Absorption correction of the thin-film X-ray ratio

An electron beam crosses a film of density ρ and thickness t and excites one characteristic X-ray line in each of two elements, A and B. The mass fractions C_A and C_B follow from the recorded counts I_A and I_B as

  C_A/C_B = k_AB (I_A/I_B) F,   (1)

  F = (X_A/X_B) [1 − exp(−X_B ρt)] / [1 − exp(−X_A ρt)],   (2)

  X_i = (μ/ρ)_i cosec α,  i = A, B.   (3)

Here k_AB is the Cliff–Lorimer factor, α is the take-off angle, and (μ/ρ)_i is the mass attenuation coefficient of the film for the line of element i. To first order in ρt, the relative correction F − 1 equals

  δ = (X_A − X_B) ρt/2.   (4)

Comments 1 to 8 derive these equations, and the later comments draw their consequences.

1. Beside "a film": the premises

P1. The film is homogeneous and lies in vacuum between two parallel planes a distance t apart. The depth z is measured from the face at which the beam enters. The film is wide enough that every ray from the irradiated column to the detector leaves through this face.

P2. The electrons enter along the normal and cross the film on straight lines, with no change in number or energy. Every atom in the column, whatever its element or site, is exposed to the same mean electron flux.

P3. The lines are excited by electron impact and emitted isotropically. Excitation by other X-rays, called secondary fluorescence, is left out. Each line has a single photon energy and is attenuated according to the Beer–Lambert law, with a positive coefficient. A photon that is absorbed or scattered is lost from the line.

P4. The detector is on the entrance side and subtends a solid angle Ω. All rays to it are assigned one angle α, measured from the film surface, with 0 < α ≤ π/2. The count I_i is proportional to the number of arriving photons of line i, with the background and all other lines removed. Both lines are recorded in the same exposure, and counts are treated as mean values.

P5. Cross sections and emission probabilities are properties of the individual atoms, independent of their chemical surroundings.

These five premises are the range of validity of (1) to (4).

2. Beside "excites": why generation is uniform

Let m_i be the mass of an atom of element i. A unit volume of film contains a mass C_i ρ of that element, so its number density is n_i = C_i ρ/m_i. Let σ_i be the cross section for ionising the shell that gives the line. Then N_e electrons crossing a slice dz create N_e σ_i n_i dz vacancies in that shell.

Four fractions turn vacancies into counts. A fraction ω_i of the vacancies is filled with emission of a photon. A fraction p_i of those photons belongs to the chosen line. By isotropy, a fraction Ω/4π starts towards the detector. Of the photons that arrive, a fraction ε_i is registered. Without attenuation in the film, the slice would therefore contribute

  dI_i⁰ = G s_i C_i ρ dz,   (5)

with G = N_e Ω/4π and s_i = σ_i ω_i p_i ε_i/m_i.

By P2, neither N_e nor the electron energy, and hence σ_i, changes with depth. By P1, neither C_i nor ρ does. The coefficient of dz in (5) is thus the same in every slice, which is the meaning of uniform generation.

3. Beside k_AB: what it contains

Integration of (5) from 0 to t gives the unattenuated count I_i⁰ = G s_i C_i ρt. In the ratio of two such counts, G cancels because the exposure is shared, and ρt cancels because the column is shared. Hence

  C_A/C_B = k_AB I_A⁰/I_B⁰,  k_AB = s_B/s_A.   (6)

The factor k_AB contains atomic properties at the chosen beam energy and the two detector efficiencies. By P5 it contains neither the thickness nor the composition of the film. Losses inside the detector belong to ε_i and so to k_AB, while losses inside the film are left for F.

The atomic masses in s_i make (6) a relation between mass fractions. The ratio of the numbers of atoms is

  n_A/n_B = (m_B/m_A)(C_A/C_B),   (7)

so a factor F applied to the mass ratio multiplies the atomic ratio equally.

4. Beside μ/ρ: whose coefficient it is

The index i in (3) names the line, and the absorber is the whole film. Let τ_ij be the cross section with which an atom of element j removes a photon of line i. By P5 the contributions of the atoms add, so the probability of removal per unit path is μ_i = Σ_j n_j τ_ij. Inserting n_j = C_j ρ/m_j and dividing by ρ gives

  (μ/ρ)_i = Σ_j C_j M_ij,  M_ij = τ_ij/m_j.   (8)

M_ij is the mass attenuation coefficient of pure element j for line i. The sum runs over every element in the film, including any whose lines are not recorded.

5. Beside the cosecant: which path is meant

A photon born at depth z travels towards the detector on a line inclined at α to the surface. After a path ℓ it has risen by ℓ sin α, so it reaches the surface at ℓ = z cosec α. By the Beer–Lambert law its probability of escape is

  exp(−μ_i z cosec α) = exp(−X_i ρz),   (9)

with X_i as in (3). Since X_i is an area per mass and ρz is a mass per area, the exponent is a pure number.

The condition of normal incidence in P2 can be relaxed. If the beam makes an angle θ < π/2 with the normal, an electron travels dz/cos θ in each slice. This multiplies G by 1/cos θ for both lines and cancels from their ratio. Equation (9) is unchanged, provided that α is measured from the surface of the tilted film and z along its normal. A thickness t_b measured along the beam must accordingly be converted to t = t_b cos θ.

6. Beside the square brackets: the depth integral

The recorded count is the sum of the contributions (5), each weighted by its escape probability (9):

  I_i = G s_i C_i ρ ∫₀ᵗ exp(−X_i ρz) dz = G s_i C_i [1 − exp(−X_i ρt)]/X_i.   (10)

Define the fractional depth u = z/t and the pure number a_i = X_i ρt, which is the attenuation exponent for a photon born at the far face. Dividing (10) by I_i⁰ gives the fraction that escapes:

  I_i/I_i⁰ = f(a_i),  f(a) = ∫₀¹ exp(−au) du = (1 − exp(−a))/a.   (11)

Equation (6) calls for the unattenuated counts, which are I_i⁰ = I_i/f(a_i). Substitution gives

  C_A/C_B = k_AB (I_A/I_B) f(a_B)/f(a_A).

The last factor is

  F = f(a_B)/f(a_A) = (a_A/a_B)(1 − exp(−a_B))/(1 − exp(−a_A)).

Because a_A/a_B = X_A/X_B, this is (2), and (1) is established. At a given composition, density, thickness and angle enter F through the single combination ρt cosec α.

7. Beside the crossed indexes: the direction of the correction

The integrand in (11) falls with increasing a at every u > 0, so f is strictly decreasing. If X_A > X_B, then f(a_A) < f(a_B) and F > 1. The line of A has lost the larger fraction of its photons, and the correction raises the share of A. Exchanging A and B turns F into 1/F. If X_A = X_B, then F = 1 at any thickness, although both lines are attenuated.

For X_A > X_B, the bracket in the numerator of (2) is smaller than the one in the denominator. Together with F > 1 this gives

  1 < F < X_A/X_B.   (12)

Both ends are limits of the formula. As ρt → 0, both escape fractions tend to 1 and (1) reduces to (6). As ρt → ∞ with the premises held, both exponentials vanish and F tends to X_A/X_B.

The same factor enters a calibration. Suppose that the known mass ratio of a standard is divided by its recorded count ratio. By (1) the quotient is k_AB F_std, where F_std is the correction for the standard. The quotient must be divided by F_std before it serves as k_AB for another film.

8. Beside the factor 1/2: the mean depth

Expand the exponential in (11) and integrate term by term, using ∫₀¹ u du = 1/2 and ∫₀¹ u² du = 1/3:

  f(a) = 1 − a/2 + a²/6 − …,

  1/f(a) = 1 + a/2 + a²/12 + ….

Multiply the first series, taken at a_B, by the second, taken at a_A. The linear terms give (a_A − a_B)/2. The quadratic terms give a_A²/12 − a_A a_B/4 + a_B²/6, which factorises, so that

  F = 1 + (a_A − a_B)/2 + (a_A − a_B)(a_A − 2a_B)/12 + …,   (13)

where the omitted terms are of third and higher order in ρt. The linear term is δ, which proves (4).

The factor 1/2 is the mean fractional depth at which the photons are generated. To see this, replace uniform generation by a profile φ(u) common to both lines, with ∫₀¹ φ du = 1. The escape fraction becomes ∫₀¹ φ exp(−au) du, and the same expansion gives the linear term (a_A − a_B) ∫₀¹ u φ du. The uniform profile φ = 1 returns (4).

9. Beside "first order": a bound on the remainder

The detected photons have a depth distribution proportional to exp(−au). Their mean fractional depth is

  D(a) = ∫₀¹ u exp(−au) du / f(a) = −d ln f/da = 1/a − 1/(exp(a) − 1).   (14)

It is positive, being the mean of a positive quantity. Since ln F = ln f(a_B) − ln f(a_A), it follows that

  ln F = ∫ D(a) da, taken from a_B to a_A.   (15)

A bound on D will therefore bound F. Put v = a/2 and use 1/(exp(a) − 1) = (coth v − 1)/2 to obtain

  D = 1/2 − L(v)/2,  L(v) = (v cosh v − sinh v)/(v sinh v).

Now compare two power series, each summed over n = 1, 2, 3, …:

  v cosh v − sinh v = Σ 2n v^(2n+1)/(2n + 1)!,

  (v²/3) sinh v = Σ v^(2n+1)/[3 (2n − 1)!].

For v > 0 all terms are positive. Each term of the first series is 3/(2n + 1) times the matching term of the second, a ratio that equals 1 for n = 1 and is smaller afterwards. The first sum is thus positive and less than the second. Division by v sinh v gives 0 < L < v/3, that is,

  1/2 − a/12 < D(a) < 1/2.   (16)

Inserting (16) in (15) and integrating gives, for a_A > a_B,

  δ [1 − (a_A + a_B)/12] < ln F < δ.   (17)

This holds at every thickness. Placing all sources on the mid-plane would give the escape fractions exp(−a_i/2) and the correction exp(δ). By (17), that value is an upper bound on F when a_A > a_B.

A small difference a_A − a_B is not by itself enough to make δ a good relative estimate of F − 1. As the difference tends to zero at fixed a_B, (15) gives (F − 1)/δ → 2D(a_B). By (14), this is less than 2/a_B, and so lies far below 1 when a_B is large.

10. Beside "thin": a thickness for a stated tolerance

Choose a tolerance η > 0 and require F to lie between 1/(1 + η) and 1 + η. Equation (17), with A and B exchanged if necessary, shows that |ln F| < |δ| whenever X_A ≠ X_B. The requirement is therefore met if |δ| ≤ ln(1 + η), that is, if

  t ≤ t_η = 2 ln(1 + η)/(ρ |X_A − X_B|).   (18)

This sufficient thickness depends on the pair of lines and on the take-off angle as well as on the film.

11. Beside X_i again: the unknown stands on both sides

By (8), X_i depends on the composition that (1) is meant to deliver. Take a binary film with C_A = c and C_B = 1 − c, and treat the mass thickness ρt as known. Then

  a_i = [c M_iA + (1 − c) M_iB] ρt cosec α,   (19)

which is linear in c, with slope b_i = (M_iA − M_iB) ρt cosec α.

Introduce y = ln[c/(1 − c)], which runs over all real numbers as c runs from 0 to 1. The logarithm of (1) becomes

  y = Φ(y),  Φ(y) = ln(k_AB I_A/I_B) + ln F.

Differentiate (15) with respect to its two limits and use dc/dy = c(1 − c):

  Φ′ = c(1 − c) [D(a_A) b_A − D(a_B) b_B].   (20)

Since c(1 − c) ≤ 1/4 and 0 < D < 1/2,

  |Φ′| ≤ q = (|b_A| + |b_B|)/8.   (21)

If q < 1, Φ is a contraction of the real line. By the Banach fixed-point theorem, (1) then has one solution and no other, and repeated substitution converges to it from any starting value. Each pass multiplies the error in y by a factor of magnitude at most q. One may therefore start with F = 1, compute c from (1), compute F from (19) and (2), and repeat. In each pass the new F multiplies the original count ratio.

12. Beside ρt and α: how their errors propagate

At fixed composition both exponents are proportional to ρt cosec α. By (15) and (14), the derivative of ln F with respect to the logarithm of this combination is

  S = a_A D(a_A) − a_B D(a_B) = a_B/(exp(a_B) − 1) − a_A/(exp(a_A) − 1).   (22)

The function (exp(a) − 1)/a = 1 + a/2 + a²/6 + … increases with a, so its reciprocal decreases. Thus S > 0 for a_A > a_B, and F then rises steadily with thickness between the limits in (12).

Now hold the counts and k_AB fixed, take q < 1, and vary the values of ρt and α used in the analysis. The composition responds too, so dy = Φ′ dy + S d ln(ρt cosec α). Solving for dy, with α in radians, gives

  dy = [S/(1 − Φ′)] [d(ρt)/(ρt) − cot α dα].   (23)

By (7), dy is the relative change of both the mass ratio and the atomic ratio.

13. Beside the numbers: N K against Ti K in a TiN electrode

Take a parallel-sided lamella cut from a model titanium nitride electrode of composition TiN_x, obeying P1 to P5. Let A be nitrogen and B titanium, each measured by its K line. The thickness is 100 nm and the take-off angle is 20°. The net counts of the exercise are I_N = 6200 and I_Ti = 40000. The atomic masses are 14.007 amu for N and 47.867 amu for Ti.

The following are assumed parameters, so the results belong to this model and are not measured properties of TiN:

  density ρ = 5 g/cm³
  factor k_NTi = 1.5
  M for N K in nitrogen = 1500 cm²/g
  M for N K in titanium = 4000 cm²/g
  M for Ti K in nitrogen = 20 cm²/g
  M for Ti K in titanium = 100 cm²/g

With F = 1, equation (1) gives C_N/C_Ti = 0.2325, and (7) gives the apparent atomic ratio x = 0.795. The slopes in (19) are b_N = −0.365 and b_Ti = −0.0117. Hence q = 0.0471, which is below 1, and the iteration converges to the one solution. Each row below lists a composition and the factor F computed from it, which produces the next row.

  start:  C_N = 0.1886,  x = 0.7945,  F = 1.2721
  pass 1:  C_N = 0.2283,  x = 1.0107,  F = 1.2640
  pass 2:  C_N = 0.2271,  x = 1.0043,  F = 1.2642
  pass 3:  C_N = 0.2272,  x = 1.0044,  F = 1.2642

At the solution, (8) gives the film a mass attenuation coefficient of 3430 cm²/g for N K and 81.8 cm²/g for Ti K. The exponents are a_N = 0.502 and a_Ti = 0.0120. By (11), 78.6 % of the N K photons that start towards the detector escape, against 99.4 % of the Ti K photons. The ratio of these fractions is F = 1.2642.

The full correction is therefore 26.4 %. At the same composition the first-order formula (4) gives 24.5 %, and the quadratic term of (13) adds 2.0 percentage points. The bounds (17) read

  0.23441 < ln F = 0.23443 < 0.24489.

For a tolerance η = 0.05, equation (18) gives t_η = 19.9 nm. The lamella is thicker than this, and its correction exceeds the tolerance.

The plot below shows F against thickness, together with the first-order value 1 + δ and the two bounds from (17), with the composition held at the solution, ρ = 5 g/cm³ and α = 20°. Up to t_η, where F is just under 1 + η, the four curves are practically the same. At greater thickness 1 + δ falls increasingly short of F and exp(δ) increasingly exceeds it, while the lower bound stays close to F over the whole range shown.

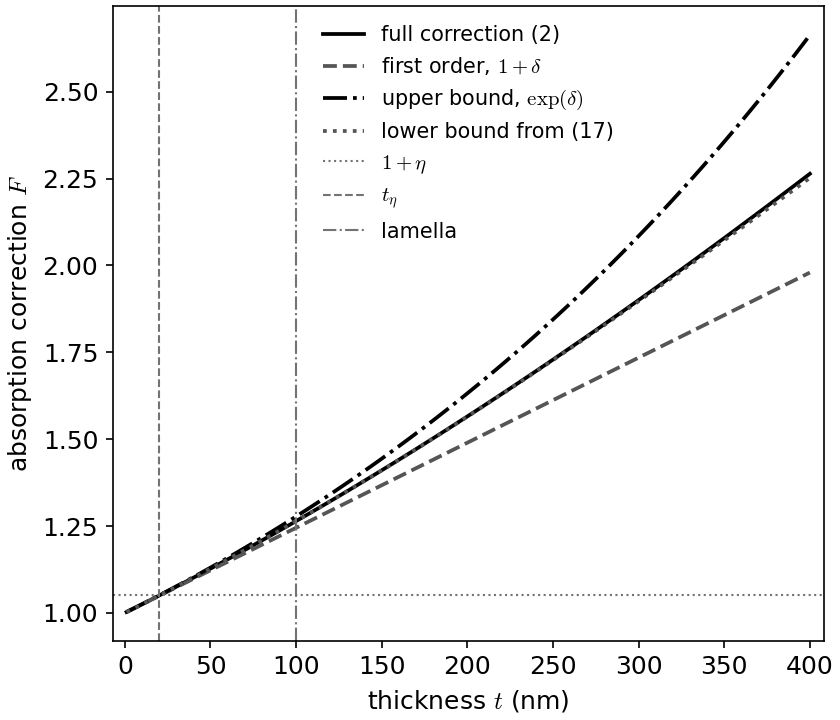

Equations (22) and (20) give S = 0.224 and Φ′ = −0.0284. By (23), to first order in the errors, a mass thickness taken 10 % too large raises the inferred x by 2.2 %. A take-off angle taken 1° too large lowers it by 1.0 %.

Read without the correction, the counts suggest a nitrogen deficit of 20.5 % relative to TiN. With the absorption of both lines included, the same counts give x = 1.004, and the model electrode is within one per cent of the ratio 1:1.